Muonium 1S hyperfine interval: the α² ln(1/α) term

1. Premises and conventions

I set ħ = c = 1 and e² = 4πα. Particle 1 has mass m and charge −e, particle 2 has mass M and charge +e. Both are point particles of spin 1/2 with g = 2, bound in the 1S state with total momentum zero. I write

μ = mM/(m+M), x = μ²/(mM), X = σ₁·σ₂, L = ln(1/α).

The unperturbed Hamiltonian is H₀ = p²/2μ − α/r. Its ground state is ψ = ψ₀ exp(−μαr), with ψ₀² = μ³α³/π.

I use nonrelativistic QED: an expansion in p/m and p/M, plus contact terms from momenta of the order of the masses. As a premise of the matching, the coefficients of those contact terms contain no ln α. The ln α I want then comes from 1/μ ≪ r ≪ 1/(μα), which is μα ≪ q ≪ μ. Rescaling either end by a factor independent of α does not change the coefficient of L.

The leading spin-spin contact term is

V_F = aXδ(r), a = 2πα/(3mM).

X is 1 in the triplet and −3 in the singlet, so the interval is E_F = 4aψ₀² = 8μ³α⁴/(3mM). I write every spin-spin correction as aXψ₀²·wα²L. Its weight w then multiplies E_F by 1 + wα²L. Terms without X shift both levels equally and drop out.

In the logarithmic region ψ = ψ₀(1 − μαr + …). Two rules do the work:

(R1) ∫d³r/(4πr³) = L.

(R2) The first-order correction obeys (E−H₀)ψ₁ = (V−⟨V⟩)ψ. If the source is sψ₀/r², then ∇²ψ₁/2μ = sψ₀/r². Since ∇² ln r = 1/r², ψ₁ = 2μsψ₀ ln(μαr), which at r ~ 1/μ is −2μsLψ₀.

The subtraction ⟨V⟩ψ is a smooth source and gives no L. Orthogonality to ψ is fixed at r ~ 1/(μα), where ln(μαr) is not large.

2. Which interactions enter

At p ~ μα I need energies of order α⁶. These are second-order terms in the Breit Hamiltonian and first-order terms in spin-spin operators one step higher. Two transverse photons in flight at the same time, with a spin or convection current at each vertex, scale as α²p⁵/mass⁴, which is order α⁷. The A² coupling of one particle, with both photons ending on the other, does not contain both spins. The Breit terms I need, besides V_F, are

V_K = −(p⁴/8)(1/m³ + 1/M³),
V_D = (πα/2)(1/m² + 1/M²)δ(r),
V_M = −(α/2mM) pᵢ(δᵢⱼ/r + rᵢrⱼ/r³)pⱼ,
V_T = t S₁₂/r³, t = α/(4mM), S₁₂ = 3(σ₁·r̂)(σ₂·r̂) − X.

The spin-orbit terms vanish on an S wave.

3. Second order: iterated contact terms

Take a contact term Bδ(r). The first step gives ∇²ψ₁/2μ = Bδψ₀, so ψ₁ = −μBψ₀/(2πr). The Coulomb potential acting on this gives

∇²ψ₁′/2μ = −(α/r)ψ₁ = αμBψ₀/(2πr²).

By R2,

ψ₁′(0) = −(αμ²B/π)Lψ₀. (C)

A cross term with V_F changes the contact energy by the relative amount 2ψ₁′(0)/ψ₀.

Darwin term. With B = (πα/2)(1/m² + 1/M²), w = −μ²(1/m² + 1/M²). Since 1/m + 1/M = 1/μ, this is w = −(1 − 2x).

Kinetic term. From p²ψ = (2μα/r − μ²α²)ψ I get p⁴ψ = 8πμαψ₀δ(r) + O(1/r). The two 1/r² pieces, from ∇(1/r)·∇ψ and from (1/r)∇²ψ, cancel. So V_K acts as a contact term with B = −πμα(1/m³ + 1/M³), and w = 2μ³(1/m³ + 1/M³) = 2(1 − 3x).

V_F with itself. The energy is aXψ₀ψ₁′(0) with B = aX, that is −(αμ²/π)a²X²Lψ₀². With X² = 3 − 2X the spin part is +(2αμ²/π)a²XLψ₀², so w = 4x/3.

4. Second order: 1/r² and tensor terms

Magnetic exchange of convection currents. On ψ = ψ₀(1 − μαr) the gradient is −μα r̂ψ₀, and the tensor in V_M doubles it and divides by r. Since ∇·(r̂/r) = 1/r²,

V_Mψ = −(μα²/mM)ψ₀/r².

R2 gives ψ₁(0) = 2xα²Lψ₀. Doubling for the cross term, w = 4x.

Tensor with itself. I put ψ₁ = f(r)S₁₂ψ₀. The D wave obeys

(1/2μ)(f″ + 2f′/r − 6f/r²) + αf/r = t(1 − μαr)/r³.

With f = c₁/r + c₀, the 1/r³ terms give c₁ = −μt/3, and the 1/r² terms give c₀ = 2αμ²t/9. In ⟨V_T⟩ between ψ and ψ₁ the coefficient of 1/r³ is t(c₀ − μαc₁) = 5αμ²t²/9. From S₁₂² = 6 + 2X − 2S₁₂ the angular average is 6 + 2X. By R1 the X part is

4πL·(5αμ²t²/9)·2X ψ₀² = (5π/18)α³μ²XLψ₀²/(m²M²),

so w = 5x/12.

5. First order: one-photon exchange

Let the relative momentum go from p to p′, with q = p′ − p and P = p + p′. An S-wave expectation value averages over common rotations, so (A×σ₁)·(B×σ₂) → (2/3)A·B X. The leading exchange of spin currents, (πα/mM)(q×σ₁)·(q×σ₂)/q², then reproduces aX.

Vertex correction. Free Dirac spinors have lower component σ·p/(E_p+m) and normalisation √[(E_p+m)/2E_p]. Expanding the spin part of u′†αu to third order in the momenta replaces q×σ₁ by

[1 − (p²+p′²)/4m²] q×σ₁ − [(p′²−p²)/8m²] P×σ₁.

Since P·q = p′² − p², aX is multiplied by

1 − (p²+p′²)/4m² − (p′²−p²)²/(8m²q²).

The second term samples p²ψ at contact, a power 1/r plus a constant, with no logarithm. For the third I need

D = ⟨(p′²−p²)²/q²⟩ = ⟨[p²,[p²,1/(4πr)]]⟩.

The pieces with p⁴ acting on ψ have no 1/r³ density. The middle piece is −2⟨p²(1/4πr)p²⟩, and p²ψ = 2μαψ₀/r + …, so

D = −8μ²α²Lψ₀².

The vertex correction of particle 1 gives w = μ²/m², and particle 2 gives μ²/M². Together w = 1 − 2x.

Retardation. Transverse exchange with photon energy k = |q| is (1/2k)[j₁(E−H₀−k)⁻¹j₂ + j₂(E−H₀−k)⁻¹j₁], and

(E−H₀−k)⁻¹ = −1/k + (H₀−E)/k² − (H₀−E)²/k³ + …

The first term is the instantaneous exchange. The second gives ⟨[j₁,[H₀,j₂]]⟩. This vanishes, because each spin current depends on its own particle's position and spin, commutes with the Coulomb potential, and meets the kinetic energy of its own particle. In the third, ⟨j₁(H₀−E)²j₂⟩ = −⟨[H₀,j₁][H₀,j₂]⟩. The commutators bring (p′²−p²)/2m and (p′²−p²)/2M. The instantaneous exchange is therefore multiplied by 1 − (p′²−p²)²/(4mMq²), and D gives w = 2x.

Coulomb exchange between spins. The spin part of u′†u is iσ₁·(p′×p)/4m² for particle 1 and iσ₂·(p′×p)/4M² for particle 2. With −4πα/q² and the average (σ₁·A)(σ₂·A) → A²X/3, the kernel is aX|p×p′|²/(8mMq²). In position space

⟨|p×p′|²/q²⟩ = ∫d³r (1/4πr)[(∇²ψ)² − (∂ᵢ∂ⱼψ)²].

For ψ₀(1 − μαr) the bracket is (4 − 2)μ²α²ψ₀²/r², so the value is 2μ²α²Lψ₀², and w = x/4.

6. First order: the two-photon seagull

Particle 1 can pass through a negative-energy state between a Coulomb photon and a transverse one. Let U = −α/r be its Coulomb energy and e₁ its charge. The Foldy–Wouthuysen generator βα·p/2m turns U into an odd term O₁ = −iβα·∇U/2m, where bold-type Dirac matrices are meant by α before a dot. The vector potential is the odd term O₂ = −e₁α·A. Removing odd terms leaves β(O₁+O₂)²/2m, whose cross part on positive-energy states is

−(1/2m²)σ₁·(∇U×e₁A).

The magnetic moment of particle 2 gives e₁A = −(α/2M)σ₂×r/r³, and ∇U = αr/r³. The rotational average is

V_S = α²X/(6m²M r⁴).

In ψ²/r⁴ the 1/r³ term is −2μαψ₀²/r³. Hence ⟨V_S⟩ = −(4π/3)μα³XLψ₀²/(m²M), and w = −2μ/m. Particle 2 gives −2μ/M. Together w = −2.

7. Sum

Terms without x: −1 + 2 + 1 − 2 = 0.

Terms in x: 2 − 6 + 4/3 + 4 + 5/12 − 2 + 2 + 1/4 = 2.

Therefore

ΔE = 2α² (μ²/mM) ln(1/α) E_F.

If particle 2 has charge Ze and the moment that g = 2 assigns to it, each exchange brings Zα. The factor becomes 2(Zα)²(μ²/mM) ln(1/Zα), with E_F built from Zα.

The sum over all exchange terms leaves the mass factor 2μ²/(mM), plotted here for Z = 1 against M/m together with its limit 2m/M for a heavy particle 2. The factor is largest at equal masses, where it is 1/2, a quarter of what the limit would give. It falls as M/m grows and merges with 2m/M, so the logarithmic term is a pure recoil effect.

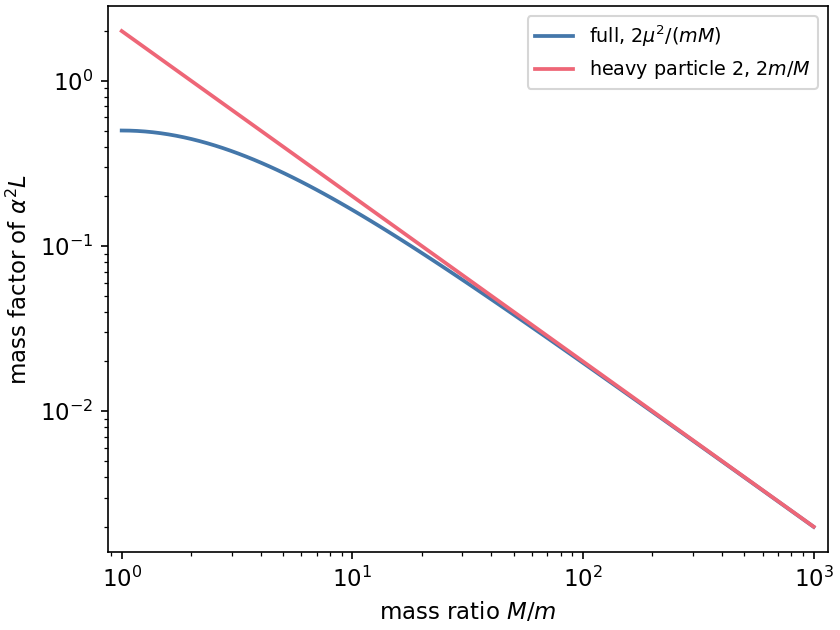

8. Equal masses with annihilation

For positronium M = m and x = 1/4. The exchange terms give half of α²L times E_F = mα⁴/3, which is (1/6)mα⁶L.

The triplet can also annihilate into one virtual photon. The photon sum gives 1/(4m²), and the squared triplet current is 2, so the contact term is B_A = 4πα·2/(4m²) = 2πα/m². With ψ₀² = m³α³/8π its energy is mα⁴/4.

For a contact operator that probes ψ(0), twice the relative change of ψ(0), in units of α²L, is:

spin-independent terms: −(1−2x) + 2(1−3x) + 4x = 1;
V_F, from (C) with B = 2παX/(3m²): −X/3;
B_A, from (C), in the triplet: −1.

The annihilation energy takes the first two entries in full as cross terms. Its own iteration counts half, as a square. Momentum corrections to the vertex sample p²ψ at contact and give no L. The annihilation part is

(mα⁴/4)(1 − 1/3 − 1/2)α²L = (1/24)mα⁶L.

The ground hyperfine interval thus contains (1/6 + 1/24)mα⁶L = (5/24)mα⁶ ln(1/α).

The decay rates are expectation values of contact operators with an imaginary coefficient, so they take the full list. For the para state X = −3 and B_A is absent: 1 + 1 = 2. For the ortho state: 1 − 1/3 − 1 = −1/3. The factors are

para: 1 + 2α² ln(1/α),
ortho: 1 − (1/3)α² ln(1/α).

9. Numerical illustration: muonium 1S

I take a model muonium with an assumed mass ratio M/m = 207 and m equal to the electron mass. With c and h restored, E_F/h = 8α⁴μ³c²/(3mMh) = 4448.9 MHz.

The mass factor is 2μ²/(mM) = 0.00957, and ln(1/α) = 4.920. The relative correction is 2.51 × 10⁻⁶. The logarithmic term raises the model's 1S hyperfine interval by 11.2 kHz.